# Square-root growth of nitride tension by hydrogen loss

**The statement under comment.** A film of thickness $h$ holds hydrogen at the uniform concentration $c_0$. From time $t=0$ the hydrogen leaves through one face with diffusivity $D$. Each lost atom shrinks the free network by the volume $w$. While $Dt\ll h^2$, the mean in-plane tension of the film, which has the biaxial modulus $M$, rises by

$$\Delta\bar\sigma(t)=\frac{2Mwc_0}{3h}\sqrt{\frac{Dt}{\pi}}. \tag{1}$$

The comments below take the statement phrase by phrase and supply the steps between its premises and equation (1).

## Comment 1. What is presupposed

Depth $z$ runs from the open face, $z=0$, to the interface with the substrate, $z=h$. Tension counts as positive. Concentrations are atoms per unit volume of the film as it was at $t=0$. The premises are these.

- **Transport.** Hydrogen obeys Fick's law with one constant $D$, and stress does not drive its flux. The open face is a perfect sink, $c(0,t)=0$ for $t>0$. The interface is sealed, so $\partial c/\partial z=0$ at $z=h$.
- **Shrinkage.** A stress-free piece of network that loses $n$ atoms per unit volume contracts equally in all directions, and its volume falls by the fraction $wn$. This fraction is small, and terms of first order in it are kept.
- **Elasticity.** The network is linear elastic and isotropic, with Young's modulus $E$ and Poisson ratio $\nu$ that do not depend on $c$. It neither flows nor cracks nor detaches.
- **Constraint.** The substrate is so thick and stiff that the in-plane dimensions of the film stay fixed. Nothing varies along the plane, and the open face carries no traction.
- **Temperature.** It is constant during the loss, so thermal strain does not change.

## Comment 2. "Shrinks the free network by volume $w$": where the 3 comes from

The premise concerns a volume, but a film on a substrate is stretched along lengths. Let a free cube of unit edge lose $n$ atoms. Its volume becomes $1-wn$, and because the contraction is isotropic, its edge becomes

$$(1-wn)^{1/3}=1-\frac{wn}{3}+O\!\left((wn)^2\right).$$

The free linear strain is therefore

$$e=-\frac{wn}{3}. \tag{2}$$

The count refers to atoms. A departing molecule H$_2$ takes two atoms with it and shrinks the network by $2w$. If a shrinkage volume is stated per molecule, half of it must be entered as $w$.

## Comment 3. "Tension": why the modulus is biaxial

The total strain is the free strain plus the elastic strain. For the changes since $t=0$, Hooke's law along $x$ reads

$$\varepsilon_{xx}=e+\frac{\sigma_{xx}-\nu\sigma_{yy}-\nu\sigma_{zz}}{E}.$$

Three facts reduce it.

1. Nothing varies along the plane, so force balance across the film is $\partial\sigma_{zz}/\partial z=0$. The stress $\sigma_{zz}$ vanishes at the open face and hence at every depth.
2. The two in-plane directions are equivalent, so $\sigma_{xx}=\sigma_{yy}=\Delta\sigma$.
3. The substrate fixes the in-plane dimensions, so $\varepsilon_{xx}=0$.

With these, $0=e+(1-\nu)\Delta\sigma/E$. Inserting (2) gives

$$\Delta\sigma=\frac{E}{1-\nu}\,\frac{wn}{3}=\frac{Mwn}{3},\qquad M=\frac{E}{1-\nu}. \tag{3}$$

The sign is positive: a network that would shrink but is held at its old length is pulled.

Equation (3) holds at each depth separately. A stress $\Delta\sigma(z)$ that depends on depth alone satisfies the in-plane force balance, since that balance contains the derivatives of $\Delta\sigma$ along the plane and these vanish. The total in-plane strain is zero at all depths, so neighbouring layers also fit together.

The thickness is free to change. Hooke's law along $z$ gives

$$\varepsilon_{zz}=e-\frac{2\nu\,\Delta\sigma}{E}=-\frac{wn}{3}\,\frac{1+\nu}{1-\nu}.$$

This is of first order in $wn$. Putting the altered thickness into (1) would change a stress that is itself of first order, so the correction is of second order and drops out under the premises. The $h$ in (1) is the initial thickness.

## Comment 4. "Mean": the profile drops out

At depth $z$ the number of lost atoms per unit volume is $n=c_0-c(z,t)$. Averaging (3) over the thickness gives

$$\Delta\bar\sigma=\frac1h\int_0^h\frac{Mw}{3}\,(c_0-c)\,dz=\frac{Mw}{3h}\,Q(t),\qquad Q=\int_0^h(c_0-c)\,dz. \tag{4}$$

Here $Q$ is the number of atoms lost per unit area. Because (3) is linear in $n$, the mean tension depends on how many atoms have gone and not on the depths from which they came. What remains is to find $Q$.

## Comment 5. "Leaves through one face": the square root

Hydrogen conservation and Fick's law give

$$\frac{\partial c}{\partial t}=D\,\frac{\partial^2c}{\partial z^2}. \tag{5}$$

Treat the film first as infinitely deep. Comment 6 restores the sealed interface and bounds the difference. The deep film has no length of its own, so try a profile that depends on depth and time through one dimensionless combination:

$$c=c_0f(\eta),\qquad \eta=\frac{z}{2\sqrt{Dt}}.$$

Since $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial z=1/(2\sqrt{Dt})$, the two sides of (5) become

$$-\frac{c_0\,\eta f'}{2t}=\frac{c_0f''}{4t},\qquad\text{that is}\qquad f''=-2\eta f'.$$

One integration gives $f'=Ae^{-\eta^2}$. The sink requires $f(0)=0$. The initial state requires $f(\infty)=1$, because $\eta\to\infty$ when $t\to0$ at fixed $z>0$. The Gaussian integral $\int_0^\infty e^{-\eta^2}d\eta=\sqrt\pi/2$ then fixes $A=2/\sqrt\pi$, and

$$c=c_0\,\mathrm{erf}\!\left(\frac{z}{2\sqrt{Dt}}\right). \tag{6}$$

Fick's flux along $+z$ is $-D\,\partial c/\partial z$. It is negative here, so hydrogen moves towards the open face. The outward flux there is

$$J(t)=D\left.\frac{\partial c}{\partial z}\right|_{z=0}=D\,c_0\,\frac{2}{\sqrt\pi}\,\frac{1}{2\sqrt{Dt}}=c_0\sqrt{\frac{D}{\pi t}}.$$

It diverges at $t=0$, where the concentration jumps from $c_0$ to zero across no distance. The divergence is integrable, and the loss up to time $t$ is finite:

$$Q_\infty(t)=\int_0^tJ(t')\,dt'=2c_0\sqrt{\frac{Dt}{\pi}}. \tag{7}$$

Counting the missing atoms instead of the escaping ones gives the same number. With $\int_0^\infty\mathrm{erfc}(\eta)\,d\eta=1/\sqrt\pi$,

$$\int_0^\infty(c_0-c)\,dz=2c_0\sqrt{Dt}\int_0^\infty\mathrm{erfc}(\eta)\,d\eta=2c_0\sqrt{\frac{Dt}{\pi}}.$$

Putting $Q=Q_\infty$ into (4) yields (1).

## Comment 6. "While $Dt\ll h^2$": how much less

The sealed interface can be treated by reflection. Write $\ell=\sqrt{Dt}$ and consider

$$c_0-c=c_0\sum_{m=0}^{\infty}(-1)^m\left[\mathrm{erfc}\frac{2mh+z}{2\ell}+\mathrm{erfc}\frac{2(m+1)h-z}{2\ell}\right]. \tag{8}$$

It meets every requirement.

- Each term solves (5), which is linear and unchanged by shifting or reversing $z$.
- At $z=0$ the sum telescopes to $\mathrm{erfc}(0)=1$, so $c=0$.
- Each bracket is even in $z-h$, so its slope vanishes at $z=h$.
- As $t\to0$ at fixed $z>0$, every term tends to zero, so $c\to c_0$.

To integrate (8) over the film, define

$$g(x)=\int_x^\infty\mathrm{erfc}(y)\,dy=\frac{e^{-x^2}}{\sqrt\pi}-x\,\mathrm{erfc}(x).$$

The two terms of a bracket cover adjoining intervals, from $2mh$ to $(2m+1)h$ and from there to $2(m+1)h$. Together they contribute $2\ell\,[g(mh/\ell)-g((m+1)h/\ell)]$. Summing with alternating signs, and using $g(0)=1/\sqrt\pi$,

$$Q=Q_\infty\left[1+2\sqrt\pi\sum_{m=1}^{\infty}(-1)^m g\!\left(\frac{mh}{\ell}\right)\right]. \tag{9}$$

The function $g$ is positive, and it decreases towards zero because $g'=-\mathrm{erfc}<0$. The alternating sum in (9) therefore lies between $-g(h/\ell)$ and $0$. Since $g(x)<e^{-x^2}/\sqrt\pi$ for $x>0$,

$$0<\frac{Q_\infty-Q}{Q_\infty}<2\,e^{-h^2/(Dt)}. \tag{10}$$

The square-root law thus errs on the high side, by a fraction that is exponentially small in $h^2/(Dt)$.

This gives the condition a measurable meaning. Equation (7) predicts that half of the hydrogen has gone, $Q_\infty=c_0h/2$, when $Dt=\pi h^2/16$. At that moment the bound (10) is 1.2 percent. The law therefore holds to within that bound up to half depletion.

## Comment 7. A trap: cutting the deep profile at $h$

One may be tempted to put (6) into (4) and integrate from $0$ to $h$. This omits the part of the deep profile's deficit that lies beyond $h$, and gives less than (7). In the sealed film that part is not lost: the second term of the bracket with $m=0$ in (8) folds the deficit between $h$ and $2h$ back into the film. The flux at the open face does this bookkeeping by itself, which is why (7) is the better short-time estimate.

## Comment 8. "Mean" is not "local"

By (3) and (6), within the deep-film solution the local rise is

$$\Delta\sigma(z,t)=\frac{Mwc_0}{3}\,\mathrm{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right).$$

At the open face it equals $Mwc_0/3$ for every $t>0$. The mean grows because the depleted layer becomes deeper, while the tension at the face stays at its full value.

Multiplying (1) by $h$ gives the rise in film force per unit width, $\tfrac23Mwc_0\sqrt{Dt/\pi}$, in which the thickness has cancelled. Two films that differ in thickness alone gain equal force at equal time, as long as both satisfy the condition on $Dt/h^2$.

## Comment 9. "Through one face": what a second open face would do

Let the interface also be a perfect sink. By symmetry no hydrogen crosses the midplane, so each half is a film of thickness $h/2$ with one open and one sealed face. Each half loses the amount (7), and the mean rise is twice that of (1). The bound (10) then applies with $h/2$ in place of $h$, and the relative error is below $2e^{-h^2/(4Dt)}$. The second face doubles the slope against $\sqrt t$ and shortens the time over which the square root holds.

## Comment 10. The clock starts when the loss starts

Equation (1) counts time from the uniform state. Between $t_1$ and $t_2$ the mean tension gains an amount proportional to $\sqrt{t_2}-\sqrt{t_1}$, not to $\sqrt{t_2-t_1}$. A second anneal of the same length and temperature adds $\sqrt2-1$ times the gain of the first, provided that no hydrogen moves in between and that the total time still meets the condition.

## Comment 11. A nitride film in numbers

Take a model of a low-pressure CVD silicon nitride film, 50 nm thick, annealed at 1000 °C for 900 s. The film loses hydrogen through its top face. The material parameters at this temperature are assumed, so the stress found is that of the model.

| Quantity | Assumed value |
|---|---|
| Diffusivity $D$ | 10⁻¹⁵ cm²/s |
| Initial hydrogen concentration $c_0$ | 2 × 10²¹ cm⁻³ |
| Shrinkage per lost atom $w$ | 5 Å³ |
| Biaxial modulus $M$ | 300 GPa |

**Small shrinkage.** The largest volume fraction lost is $wc_0=$ 0.010, which serves the first-order premise.

**Short time.** The ratio $Dt/h^2$ is 0.0360. By (10) the square-root law overstates the loss by a fraction smaller than 1.7 × 10⁻¹².

**Loss.** Equation (7) gives 2.14 × 10¹⁵ atoms per cm². This is 21.4 percent of the initial content $c_0h$.

**Stress.** Complete loss would raise the tension by $Mwc_0/3=$ 1000 MPa. Equation (1) gives the rise after the anneal:

$\Delta\bar\sigma=$ **214 MPa**.

**An independent check.** The sealed-film problem can also be solved in standing modes. The functions $\sin(q_kz)$ with $q_k=(2k+1)\pi/(2h)$ vanish at $z=0$ and have zero slope at $z=h$. By (5) each decays as $e^{-Dq_k^2t}$. The uniform initial state has the coefficients $\frac{2c_0}{h}\int_0^h\sin(q_kz)\,dz=4c_0/[(2k+1)\pi]$. The average of $\sin(q_kz)$ over the film is $2/[(2k+1)\pi]$, so

$$\Delta\bar\sigma=\frac{Mwc_0}{3}\left[1-\sum_{k=0}^{\infty}\frac{8}{(2k+1)^2\pi^2}\,e^{-(2k+1)^2\pi^2Dt/(4h^2)}\right].$$

For the same inputs this series gives 214 MPa, in agreement with the square-root law.

The square-root law and the series run together until half of the hydrogen has gone, at 4910 s; later the law climbs past the tension of complete loss, while the series levels off towards it. Plotted is the mean rise $\Delta\bar\sigma$ against the annealing time $t$, with the thickness held at 50 nm and $D$, $c_0$, $w$ and $M$ at the values in the table.

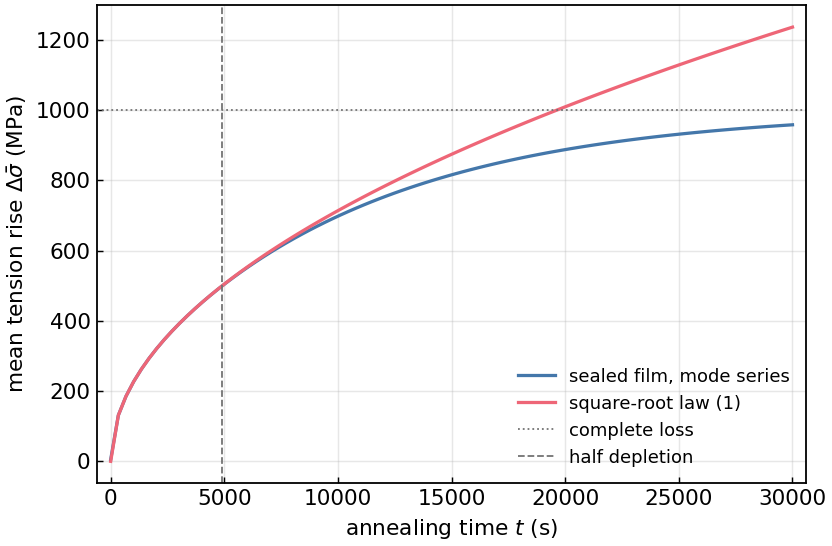

